# Oxygen pressure limit for active oxidation of silicon in molecular flow

I want the highest O₂ pressure at which a hot silicon surface stays free of SiO₂ before epitaxy starts. I call the oxidation *active* when the oxygen leaves again through $2\,\mathrm{Si}+\mathrm{O_2}\to 2\,\mathrm{SiO(g)}$ and no oxide is stable on the surface. My premises are these:

- The gases are ideal and in molecular flow, so no diffusion layer separates the wafer from the chamber gas.
- The arriving O₂ has a Maxwell distribution with temperature $T_g$ and partial pressure $p$. The surface has temperature $T_s$.
- O₂ is the sole oxygen supply, SiO is the sole form in which oxygen leaves the surface, and no silicon precursor flows.
- Desorbed SiO does not come back. I lift this premise in Problem 6.

Fluxes count particles per unit area and time. I write $m$ for the mass of a molecule and $M$ for the molar mass.

## Problem 1. The arrival flux

*Find the flux with which a Maxwell gas of pressure $P$, temperature $T$ and molecular mass $m$ strikes a plane.*

**Solution.** I point the $z$ axis toward the plane. The number density is $P/k_BT$, and the normalised distribution of the normal velocity is

$$\varphi(v_z)=\sqrt{\frac{m}{2\pi k_BT}}\;\exp\!\left(-\frac{mv_z^2}{2k_BT}\right).$$

Molecules with $v_z>0$ reach the plane within a time $dt$ if they start closer than $v_z\,dt$. I therefore weight the distribution with $v_z$ and integrate over positive velocities. With $\int_0^\infty v_z\,e^{-mv_z^2/2k_BT}\,dv_z=k_BT/m$ I obtain the Hertz–Knudsen flux

$$\frac{P}{k_BT}\int_0^\infty v_z\,\varphi(v_z)\,dv_z=\frac{P}{\sqrt{2\pi mk_BT}}. \tag{1}$$

For the oxygen at the wafer this gives

$$\Gamma=\frac{p}{\sqrt{2\pi m_{\mathrm{O_2}}k_BT_g}}. \tag{2}$$

## Problem 2. The SiO pressure over silicon and its oxide

*Find the SiO pressure at which Si and SiO₂ coexist, and the Gibbs energy of forming oxide from SiO at any other pressure.*

**Solution.** I write the reaction for one molecule of SiO:

$$\tfrac12\,\mathrm{Si(s)}+\tfrac12\,\mathrm{SiO_2(s)}\rightleftharpoons\mathrm{SiO(g)}.$$

I treat both solids as pure bulk phases, without edge or interface energies. Their chemical potentials per formula unit, $\mu_{\mathrm{Si}}$ and $\mu_{\mathrm{SiO_2}}$, are taken as independent of pressure. With a standard pressure $p^\circ$, the ideal gas has

$$\mu_{\mathrm{SiO}}=\mu^\circ_{\mathrm{SiO}}+k_BT_s\ln\frac{p_{\mathrm{SiO}}}{p^\circ}.$$

The standard enthalpy and entropy of reaction per mole of SiO satisfy

$$\Delta H^\circ-T_s\Delta S^\circ=N_A\left(\mu^\circ_{\mathrm{SiO}}-\tfrac12\mu_{\mathrm{Si}}-\tfrac12\mu_{\mathrm{SiO_2}}\right).$$

Equilibrium requires $\mu_{\mathrm{SiO}}=\tfrac12(\mu_{\mathrm{Si}}+\mu_{\mathrm{SiO_2}})$. Solving for the pressure, with $R=N_Ak_B$, I get

$$p_{\mathrm{SiO,eq}}=p^\circ\exp\!\left(\frac{\Delta S^\circ}{R}-\frac{\Delta H^\circ}{RT_s}\right). \tag{3}$$

At any other pressure, forming one unit of oxide through $2\,\mathrm{SiO}\to\mathrm{Si}+\mathrm{SiO_2}$ changes the Gibbs energy by

$$\Delta g=\mu_{\mathrm{Si}}+\mu_{\mathrm{SiO_2}}-2\mu_{\mathrm{SiO}}=-2k_BT_s\ln\frac{p_{\mathrm{SiO}}}{p_{\mathrm{SiO,eq}}}. \tag{4}$$

Oxide formation lowers the Gibbs energy above $p_{\mathrm{SiO,eq}}$. Below that pressure, the reaction of oxide with silicon to SiO lowers it.

## Problem 3. The largest evaporation flux

*Find the largest SiO flux that the surface can emit into vacuum without SiO₂ becoming stable on it.*

**Solution.** I model the surface oxygen as a dilute adsorbate of SiO units with areal density $n$, thermalised at $T_s$. It desorbs with flux $k_dn$. The rate constant $k_d$ depends on $T_s$, and I take it to be independent of $n$ and of how the oxygen arrived.

To find the chemical potential of this adsorbate, I imagine it in equilibrium with SiO gas at temperature $T_s$ and pressure $p^*$, with oxide formation blocked. Let $\alpha\le1$ be the probability that an arriving SiO molecule sticks. Detailed balance and Eq. (1) give

$$k_dn=\frac{\alpha\,p^*}{\sqrt{2\pi m_{\mathrm{SiO}}k_BT_s}}.$$

The same $\alpha$ thus multiplies the outgoing flux, and I call it the evaporation coefficient. An adsorbate of density $n$ has the chemical potential of a gas at the pressure $p^*$ defined by this relation. By my premises, removing the gas at fixed $n$ changes neither that chemical potential nor the desorption flux.

Let $n_{\mathrm{eq}}$ be the density for which $p^*=p_{\mathrm{SiO,eq}}$. Since $p^*$ is proportional to $n$, Eq. (4) becomes

$$\Delta g=-2k_BT_s\ln\frac{n}{n_{\mathrm{eq}}}. \tag{5}$$

Oxide is unstable for $n<n_{\mathrm{eq}}$ and stable for $n>n_{\mathrm{eq}}$. The flux I am looking for is therefore

$$J_{\max}=k_dn_{\mathrm{eq}}=\frac{\alpha\,p_{\mathrm{SiO,eq}}}{\sqrt{2\pi m_{\mathrm{SiO}}k_BT_s}}. \tag{6}$$

## Problem 4. The critical oxygen pressure

*An arriving O₂ molecule reacts with probability $s$, independent of $n$, and leaves both of its atoms in the adsorbate. Find the pressure at which active oxidation ends, and the rate of silicon loss below that pressure.*

**Solution.** Each reacting molecule makes two SiO units, so the oxygen balance of an oxide-free surface reads

$$\frac{dn}{dt}=2s\Gamma-k_dn.$$

Starting from $n=0$, its solution is

$$n(t)=\frac{2s\Gamma}{k_d}\left(1-e^{-k_dt}\right).$$

The density rises monotonically toward $n_\infty=2s\Gamma/k_d$. When I divide by $n_{\mathrm{eq}}$, the rate constant cancels:

$$\frac{n_\infty}{n_{\mathrm{eq}}}=\frac{2s\Gamma}{J_{\max}}=\frac{p}{p_c}. \tag{7}$$

The last equality defines $p_c$ as the pressure at which $2s\Gamma=J_{\max}$. By Eq. (5), oxide stays unstable at all times if $p<p_c$. Inserting Eqs. (2) and (6), I have

$$\frac{2s\,p_c}{\sqrt{2\pi m_{\mathrm{O_2}}k_BT_g}}=\frac{\alpha\,p_{\mathrm{SiO,eq}}}{\sqrt{2\pi m_{\mathrm{SiO}}k_BT_s}}.$$

The ratio of molecular masses equals the ratio of molar masses, so

$$p_c=\frac{\alpha\,p_{\mathrm{SiO,eq}}}{2s}\sqrt{\frac{M_{\mathrm{O_2}}T_g}{M_{\mathrm{SiO}}T_s}}, \tag{8}$$

with $p_{\mathrm{SiO,eq}}$ evaluated at $T_s$. For unit evaporation coefficient and equal gas and surface temperatures this becomes

$$\boxed{\,p_{\mathrm{O_2,crit}}=\frac{p_{\mathrm{SiO,eq}}}{2s}\left(\frac{M_{\mathrm{O_2}}}{M_{\mathrm{SiO}}}\right)^{1/2}} \tag{9}$$

The factor 2 counts the oxygen atoms in O₂. The mass factor enters because, at equal pressure and temperature, the lighter O₂ carries a larger flux than SiO. Since $\alpha\le1$, Eq. (9) is an upper bound on $p_c$ for given $s$ at $T_g=T_s$.

In the steady active state each departing SiO molecule removes one silicon atom. With $\rho$ the number density of atoms in the crystal, the surface recedes at the mean speed

$$u=\frac{2s\Gamma}{\rho}=\frac{J_{\max}}{\rho}\,\frac{p}{p_c}. \tag{10}$$

## Problem 5. A surface that already carries oxide patches

*Oxide patches leave a fraction $f$ of the surface bare, with $0<f<1$. Show that the same pressure $p_c$ separates their growth from their removal.*

**Solution.** I assume that the patches neither take up O₂ nor emit SiO directly. They exchange oxygen with the adsorbate at the net rate $\kappa(n-n_{\mathrm{eq}})$ per unit wafer area. I take $\kappa>0$, so that the exchange runs in the direction that lowers the Gibbs energy in Eq. (5). I also take $n$ to be uniform over the bare area and quasi-steady.

Let $N$ be the number of oxygen atoms bound in oxide per unit wafer area. Whatever the bare area receives and does not emit goes into the patches:

$$\frac{dN}{dt}=f\,(2s\Gamma-k_dn)=\kappa\,(n-n_{\mathrm{eq}}).$$

The second equality is linear in $n$ and gives

$$n-n_{\mathrm{eq}}=\frac{f\,(2s\Gamma-J_{\max})}{\kappa+fk_d}.$$

Multiplying by $\kappa$ and using Eq. (7), I find

$$\frac{dN}{dt}=\frac{f\kappa}{\kappa+fk_d}\,J_{\max}\left(\frac{p}{p_c}-1\right). \tag{11}$$

The first factor is positive, so the patches shrink for $p<p_c$ and grow for $p>p_c$, whatever the values of $f$, $\kappa$ and $k_d$. That factor is also smaller than 1. Removing an initial amount $N_0$ at $p<p_c$ therefore takes longer than $N_0/[J_{\max}(1-p/p_c)]$.

## Problem 6. SiO that comes back

*An oxide-free silicon area $A$ sits in a chamber with gas and surface at the same temperature. The pump removes SiO like a perfectly absorbing opening of area $A_p$, and the walls retain none. Find the critical pressure.*

**Solution.** I treat the SiO in the chamber as a uniform Maxwell gas, which strikes the silicon and the opening with the same flux $\Gamma_{\mathrm{SiO}}$. In the steady state the net emission equals the pumped amount:

$$A\,(k_dn-\alpha\Gamma_{\mathrm{SiO}})=A_p\Gamma_{\mathrm{SiO}},\qquad\text{so}\qquad\Gamma_{\mathrm{SiO}}=\frac{A\,k_dn}{A_p+\alpha A}.$$

The net emission per unit area must also equal the oxygen supply:

$$2s\Gamma=k_dn-\alpha\Gamma_{\mathrm{SiO}}=\frac{k_dn}{b},\qquad b=1+\frac{\alpha A}{A_p}.$$

Oxide still becomes stable at $n=n_{\mathrm{eq}}$, where $k_dn=J_{\max}$. The critical pressure with return is thus

$$p_c^{\mathrm{ret}}=\frac{p_c}{b}, \tag{12}$$

and the steady density obeys $n/n_{\mathrm{eq}}=p/p_c^{\mathrm{ret}}$. I recover Eq. (9) for $\alpha=1$ and $A/A_p\to0$.

At the threshold, Eqs. (1) and (6) convert $\Gamma_{\mathrm{SiO}}$ into the chamber pressure

$$p_{\mathrm{SiO}}=p_{\mathrm{SiO,eq}}\,\frac{\alpha A}{A_p+\alpha A}<p_{\mathrm{SiO,eq}}. \tag{13}$$

## Problem 7. An ultrahigh-vacuum CVD chamber at 800 °C

*A hot-wall chamber of inner dimension 0.2 m holds gas and wafers at 800 °C before growth. The residual O₂ pressure is 10⁻⁶ Pa, and O₂ and SiO make up the whole gas. The molecular masses are 32 amu for O₂ and 44 amu for SiO, and the standard pressure is 10⁵ Pa. The surface and chamber form a model system with the following assumed, temperature-independent parameters, so the numerical results belong to this model.*

| Assumed parameter | Value |
|---|---|
| Reaction enthalpy $\Delta H^\circ$ | 340 kJ/mol |
| Reaction entropy $\Delta S^\circ$ | 160 J/(mol K) |
| O₂ reaction probability $s$ | 0.05 |
| Evaporation coefficient $\alpha$ | 1 |
| Atomic density $\rho$ | 5 × 10²² cm⁻³ |
| Collision diameter $d$ | 0.4 nm |
| Area ratio $A/A_p$ for a wafer batch | 100 |

*(a) Find the oxygen limit without SiO return and for the batch. (b) Check that the flow is molecular. (c) Decide whether the oxidation is active, and find the silicon loss rate. (d) Find how far the chamber can cool at this oxygen pressure before oxide becomes stable.*

**Solution.** (a) The common temperature is $T$ = 1073.15 K. Equation (3) gives $p_{\mathrm{SiO,eq}}$ = 6.43 × 10⁻⁴ Pa, and Eq. (6) gives $J_{\max}$ = 7.80 × 10¹⁴ cm⁻² s⁻¹. The mass factor $(M_{\mathrm{O_2}}/M_{\mathrm{SiO}})^{1/2}$ is 0.853. Without return, Eq. (9) then yields

$p_{\mathrm{O_2,crit}}$ = **0.00549 Pa**.

For the batch, $b$ = 101, and Eq. (12) lowers the limit to $p_c^{\mathrm{ret}}$ = 5.43 × 10⁻⁵ Pa.

(b) I take $\lambda/L>10$ as my criterion for molecular flow, where $\lambda$ is the mean free path and $L$ the chamber dimension. By Eqs. (12) and (13), the total pressure up to either threshold stays below $p_{\mathrm{tot}}=p_{\mathrm{O_2,crit}}+p_{\mathrm{SiO,eq}}$ = 0.00613 Pa. Treating the mixture as a single hard-sphere gas, I use the kinetic-theory mean free path

$$\lambda=\frac{k_BT}{\sqrt2\,\pi d^2p_{\mathrm{tot}}}.$$

This gives $\lambda$ = 3.40 m and $\lambda/L$ = 17.0. The criterion is met at $p_{\mathrm{tot}}$ and hence at every lower pressure.

(c) At the residual pressure, $n/n_{\mathrm{eq}}$ is 1.82 × 10⁻⁴ without return and 0.0184 for the batch. Both values are below 1, so the oxidation is active in both cases. The net SiO flux equals the supply $2s\Gamma$ = 1.42 × 10¹¹ cm⁻² s⁻¹ with or without return. By Eq. (10) the surface recedes at 2.84 × 10⁻⁵ nm/s. Without return, this speed would rise to $J_{\max}/\rho$ = 0.156 nm/s at the critical pressure.

(d) I set $p=p_c/b$, insert Eqs. (3) and (8) with $T_g=T_s=T_c$, and take the logarithm:

$$\frac{\Delta H^\circ}{RT_c}=\frac{\Delta S^\circ}{R}+\ln\!\left[\frac{\alpha\,p^\circ}{2s\,b\,p}\left(\frac{M_{\mathrm{O_2}}}{M_{\mathrm{SiO}}}\right)^{1/2}\right]. \tag{14}$$

Because $\Delta H^\circ>0$, the critical pressure falls on cooling, and oxide is stable below $T_c$. Without return ($b=1$), Eq. (14) gives 602 °C; for the batch it gives 698 °C. At the given oxygen pressure, the model wafers at 800 °C can therefore cool by 198 K without SiO return, and by 102 K in the batch, before active oxidation ends.

Compared with the critical pressure without SiO return, that of the batch is lower by the factor $b$ = 101 at every temperature. I plot both against the common temperature of gas and surface for $s$ = 0.05 and $\alpha$ = 1, with $A/A_p$ = 100 for the batch; the oxidation is active below the respective curve, and oxide is stable above it. On cooling, the batch curve reaches the residual pressure of 10⁻⁶ Pa already at 698 °C, and the curve without return only at 602 °C.

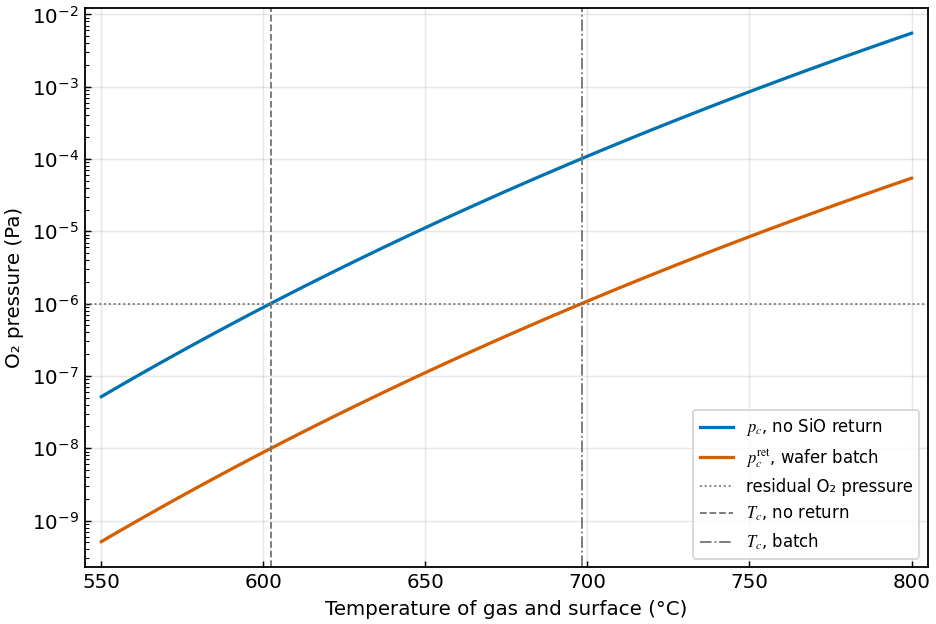

